# Zinc-depleted skin on an evaporating Cu–Zn layer

A thick Cu–Zn layer loses both metals from its surface to vacuum, and each zinc atom at the surface has a different chance per second of leaving than a copper atom. When the surface has settled into steady recession, three statements hold: the vapour leaves with the composition of the bulk, the surface composition is fixed by the relative volatility, and the altered layer has an exponential profile. Two derivations follow, one from flux balance and one from the histories of single atoms.

## Model and conventions

The depth $z$ is measured from the moving surface into the solid, so the surface stays at $z=0$. The zinc site fraction is $x(z)$ and the copper site fraction is $1-x(z)$. It takes the value $x_s$ at the surface and tends to $x_b$ deep inside, with $0<x_b<1$. "Outward" means toward the surface. The premises are:

- The number of occupied sites per volume, $n$, is uniform, and every site holds either Zn or Cu.
- Temperature is constant, and the layer is thick enough to be treated as unlimited in depth.
- The solid diffusivity is a constant $D>0$.
- Atoms that evaporate do not return. The evaporation fluxes, in atoms per area and time, are

$$J_{Zn}=n\kappa_{Zn}x_s,\qquad J_{Cu}=n\kappa_{Cu}(1-x_s),$$

with constant coefficients $\kappa_{Zn}$ and $\kappa_{Cu}$, which have the unit of a speed.

- The relative volatility is $v=\kappa_{Zn}/\kappa_{Cu}$.
- The state is steady: the recession speed $u$ and the profile $x(z)$ do not change with time.

## The result

$$\frac{J_{Zn}}{J_{Cu}}=\frac{x_b}{1-x_b},\qquad \frac{x_s}{1-x_s}=\frac{x_b}{v(1-x_b)},$$

$$x(z)=x_b-(x_b-x_s)\,e^{-uz/D}.$$

The speed is part of the solution:

$$\frac1u=\frac{x_b}{\kappa_{Zn}}+\frac{1-x_b}{\kappa_{Cu}}.$$

For $v>1$ the surface is depleted in zinc, for $v=1$ the profile is flat, and for $v<1$ the surface is enriched in zinc.

## Route 1: flux balance in the frame of the surface

**Step 1: the flux.** Seen from the surface, the solid moves outward at speed $u$ and carries a zinc flux $nux$. By Fick's law the diffusion flux in the direction of increasing $z$ is $-nD\,dx/dz$, so the outward diffusion flux is $+nD\,dx/dz$. The total outward zinc flux is

$$N_{Zn}=n\left(ux+D\frac{dx}{dz}\right).$$

**Step 2: its value.** In a steady state no slice of the solid gains or loses zinc, so $N_{Zn}$ is the same at every depth. Deep inside, $x$ tends to $x_b$. Since $N_{Zn}$ is constant, $dx/dz$ then also tends to a constant, and this constant must be zero, because otherwise $x$ would not converge. Hence

$$N_{Zn}=nux_b.$$

**Step 3: the vapour.** The surface plane stores nothing, so the zinc that arrives there evaporates: $J_{Zn}=nux_b$. All $n$ sites per volume of receded solid are emptied, so $J_{Zn}+J_{Cu}=nu$, and therefore $J_{Cu}=nu(1-x_b)$. The ratio of the two fluxes is $x_b/(1-x_b)$. The vapour has the bulk composition.

**Step 4: the surface.** Inserting the evaporation laws gives

$$\kappa_{Zn}x_s=ux_b,\qquad \kappa_{Cu}(1-x_s)=u(1-x_b).$$

Dividing the first equation by the second gives

$$v\,\frac{x_s}{1-x_s}=\frac{x_b}{1-x_b},$$

which is the surface law. Solved for the surface fraction it reads

$$x_s=\frac{x_b}{x_b+v(1-x_b)}.$$

Solving the same two equations for $x_s$ and $1-x_s$ and adding them gives

$$1=u\left(\frac{x_b}{\kappa_{Zn}}+\frac{1-x_b}{\kappa_{Cu}}\right),$$

which is the speed law.

**Step 5: the profile.** Steps 1 and 2 together give

$$\frac{dx}{dz}=\frac uD\,(x_b-x).$$

The deficit $x_b-x$ therefore obeys $d(x_b-x)/dz=-(u/D)(x_b-x)$. Its solution with the value $x_b-x_s$ at $z=0$ is

$$x_b-x(z)=(x_b-x_s)\,e^{-uz/D}.$$

This completes the first derivation. The decay length is $\delta=D/u$.

## Route 2: the histories of single atoms

This route uses neither Fick's law nor a differential equation. It asks how long an atom stays at each depth before it evaporates.

**Step 1: the walk.** Divide the solid into planes $j=0,1,2,\dots$ at depths $z=ja$, with plane 0 at the surface. In the frame of the surface an atom hops one plane outward at rate $p$ and one plane inward at rate $q$. The rates are chosen to give the mean outward speed $u$ and the diffusivity $D$:

$$(p-q)a=u,\qquad \tfrac12(p+q)a^2=D.$$

Thus $p=D/a^2+u/(2a)$ and $q=D/a^2-u/(2a)$. The spacing is taken below $2D/u$, so that $q>0$, and it goes to zero at the end. Define $\rho=q/p$, which is smaller than 1.

In plane 0 the outward hop is replaced by evaporation at rate $e_i$, where $i$ stands for Zn or Cu. A plane has $na$ sites per area, so the evaporation law requires $na\,e_i=n\kappa_i$, that is, $e_i=\kappa_i/a$.

**Step 2: return probabilities without a surface.** First let the row of planes be unlimited in both directions. Let $h$ be the probability that an atom ever gets one plane further inward than its present plane. Its next hop is inward with probability $q/(p+q)$. If the hop is outward, the atom must gain two planes, which has probability $h^2$. Hence

$$h=\frac{q}{p+q}+\frac{p}{p+q}\,h^2,$$

with the roots $1$ and $\rho$. The mean drift is outward, so the atom escapes outward with nonzero probability and $h=\rho$. Gaining $j$ planes inward has probability $\rho^j$. The same drift makes it certain that the atom reaches any plane further outward.

An atom that leaves plane $j$ returns with probability

$$\frac{p}{p+q}\,\rho+\frac{q}{p+q}=\frac{2q}{p+q},$$

so each visit is the last one with probability $(p-q)/(p+q)$. The mean number of visits is the inverse of this, and each visit lasts $1/(p+q)$ on average. The mean total time in plane $j$, for an atom that starts there, is $1/(p-q)$.

**Step 3: time in plane $j$ before the surface is reached.** Up to the first arrival in plane 0, the real walk and the unlimited walk are the same. In the unlimited walk the atom is certain to reach plane 0, and from there it gets back to plane $j$ with probability $\rho^j$. The part of the time that falls before the first arrival in plane 0 is therefore

$$\frac{1-\rho^j}{p-q}.$$

**Step 4: time in plane $j$ after the surface is reached.** Now restore the surface. An atom in plane 0 either evaporates or hops inward, and after an inward hop it is certain to come back. Each visit to plane 0 ends in evaporation with the same nonzero probability, so every atom finally evaporates. The evaporation rate times the mean time in plane 0 equals the probability of evaporating, which is 1. The mean total time in plane 0 is thus $1/e_i$ from any starting plane.

The time in plane $j$ for a start in plane 0 follows by reversing paths. The mean time is a sum over all paths from plane 0 to plane $j$. Each path contributes the product of its hop rates, divided by the product of the total leaving rates of all planes visited, both ends included. The reversed path visits the same planes, so the divisor is the same. The forward path has $j$ more inward hops than outward hops, and reversal exchanges the two kinds. Each forward contribution is therefore $\rho^j$ times the reversed one. The reversed paths, from plane $j$ to plane 0, sum to $1/e_i$. The time sought is

$$\frac{\rho^j}{e_i}.$$

**Step 5: supply and release.** An atom supplied from far below is certain to reach plane $j$, so its mean total time there is the sum of the two parts:

$$\tau_{i,j}=\frac{1}{p-q}-\left(\frac1{p-q}-\frac1{e_i}\right)\rho^j.$$

Let $S_i$ atoms of kind $i$ be supplied per area and time. In the steady state, plane $j$ holds $S_i\tau_{i,j}$ of them per area. For large $j$ the time tends to $1/(p-q)=a/u$, and the plane must hold $nax_b$ zinc atoms per area. This fixes

$$S_{Zn}=nux_b,\qquad S_{Cu}=nu(1-x_b),$$

where the copper value follows in the same way. Since every atom finally evaporates, these are also the release rates. The vapour has the bulk composition.

**Step 6: surface and profile.** Dividing the zinc content of plane $j$ by $na$ gives its site fraction:

$$x_j=x_b\left[1-\left(1-\frac{u}{\kappa_{Zn}}\right)\rho^j\right].$$

At $j=0$ this is $x_s=ux_b/\kappa_{Zn}$. The copper atoms give $1-x_s=u(1-x_b)/\kappa_{Cu}$. The ratio is the surface law, and the sum is the speed law. With this speed, the zinc and copper fractions add to 1 in every other plane too.

For the continuum limit set $b=ua/(2D)$, so that $\rho=(1-b)/(1+b)$. At fixed depth $z=ja$,

$$\ln\rho^{z/a}=\frac{uz}{D}\cdot\frac{1}{2b}\ln\frac{1-b}{1+b}\;\longrightarrow\;-\frac{uz}{D}\qquad(b\to0).$$

With $x_b(1-u/\kappa_{Zn})=x_b-x_s$, the site fraction becomes $x(z)=x_b-(x_b-x_s)e^{-uz/D}$. This completes the second derivation.

## What each route assumes

Both routes use uniform site density, linear evaporation without return, unlimited depth and a steady speed. They differ in how they describe the solid.

| | Route 1 | Route 2 |
|---|---|---|
| Transport | Fick's law with an interdiffusion coefficient | memoryless hops of independent atoms |
| Mobility | one $D$ for the mixing of Zn and Cu | the same $p$ and $q$ for each Zn and Cu atom |
| Bulk release follows from | equal flux at all depths | certain evaporation of every atom |
| Exponential follows from | a first-order equation for the deficit | the probability $\rho^j$ of moving inward |

Route 1 also shows which statements survive a diffusivity $D(x)$ that is continuous, positive and dependent on composition. The flux becomes $n[ux+D(x)\,dx/dz]$. It is still constant, and its deep value is still $nux_b$. Steps 3 and 4 then hold unchanged, so the bulk release, the surface law and the speed law do not need a constant $D$. The exponential in step 5 does use it.

## A worked model layer

Take a model Cu–Zn layer with $x_b=$ 0.3 and a thickness of 200 µm. The assumed parameters are a relative volatility $v=$ 1000, a copper coefficient $\kappa_{Cu}=$ 1 nm/s and a diffusivity $D=$ 10⁻¹⁰ cm²/s. The results belong to this model.

1. The surface law gives $x_s=$ 4.28 × 10⁻⁴.
2. The speed law gives $u=$ 1.43 nm/s.
3. The decay length is $\delta=D/u=$ 7.00 µm.
4. The surface recedes by one decay length in 4900 s.

| Depth $z/\delta$ | Depth (µm) | Zinc (percent of sites) |
|---|---|---|
| 0 | 0 | 0.0428 |
| 1 | 7.00 | 19.0 |
| 2 | 14.0 | 25.9 |
| 3 | 21.0 | 28.5 |
| 5 | 35.0 | 29.8 |

The premise of unlimited depth can be checked on the profile itself. At a depth equal to the full thickness, the deficit is the fraction $e^{-h/\delta}=$ 4.0 × 10⁻¹³ of its surface value, where $h$ is the thickness.

The zinc fraction rises from a depleted surface toward the bulk value for $v>1$, stays flat for $v=1$ and falls from an enriched surface for $v<1$. The curves are the steady profiles $x(z)$ for four relative volatilities, with $x_b=$ 0.3, $\kappa_{Cu}=$ 1 nm/s and $D=$ 10⁻¹⁰ cm²/s held fixed.

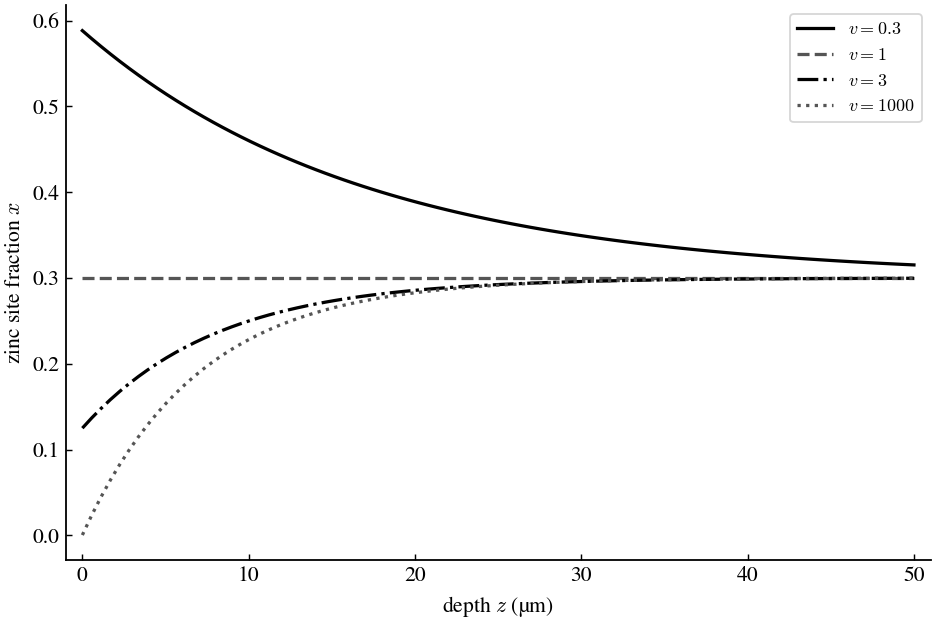

**Starting speed.** A fresh layer has $x_s=x_b$, so it starts to recede at $u_0=\kappa_{Zn}x_b+\kappa_{Cu}(1-x_b)$, which is 301 nm/s here. This is the weighted arithmetic mean of the two coefficients, while the steady speed is their weighted harmonic mean. The steady speed is therefore lower whenever $v\neq1$. A removal rate read at the start must not be used in $\delta=D/u$.

**Zinc lost from the skin.** Integrating the deficit over depth gives

$$\int_0^\infty(x_b-x)\,dz=(x_b-x_s)\,\frac Du.$$

Multiplied by $n$, this is the number of zinc atoms per area missing from the skin. In the model layer they would fill all sites of a slab 2.10 µm thick.

The skin also changes the average composition of everything released since the start. Suppose the layer was uniform at first, has receded by a distance $s$, and now has the steady profile. The zinc released is the zinc in the removed thickness plus the zinc missing from the skin. The total number of atoms released is $ns$ per area, so the average zinc fraction of the released vapour is

$$\bar x=x_b+(x_b-x_s)\,\frac{\delta}{s}.$$

For $s=$ 100 µm this gives $\bar x=$ 0.321. The vapour leaving at that moment has the fraction $x_b$, and the excess in the average stems from the start-up period.

## Exercise: volatility and diffusivity from a depth profile

A second model layer with the same $x_b$ recedes steadily at 2 nm/s. Made-up readings of its zinc fraction are $x_1=$ 0.15 at $z_1=$ 4 µm and $x_2=$ 0.24 at $z_2=$ 10 µm. Find $D$ and $v$.

**Solution.** The ratio of the two deficits removes the unknown $x_s$:

$$\delta=\frac{z_2-z_1}{\ln\dfrac{x_b-x_1}{x_b-x_2}}.$$

This gives $\delta=$ 6.55 µm and $D=u\delta=$ 1.31 × 10⁻¹⁰ cm²/s. Extrapolating the deficit to the surface gives

$$x_s=x_b-(x_b-x_1)\,e^{z_1/\delta},$$

which is 0.0237. The surface law then yields

$$v=\frac{x_b(1-x_s)}{x_s(1-x_b)},$$

which is 17.7. The decay length supplies the diffusivity, and the extrapolated surface value supplies the volatility.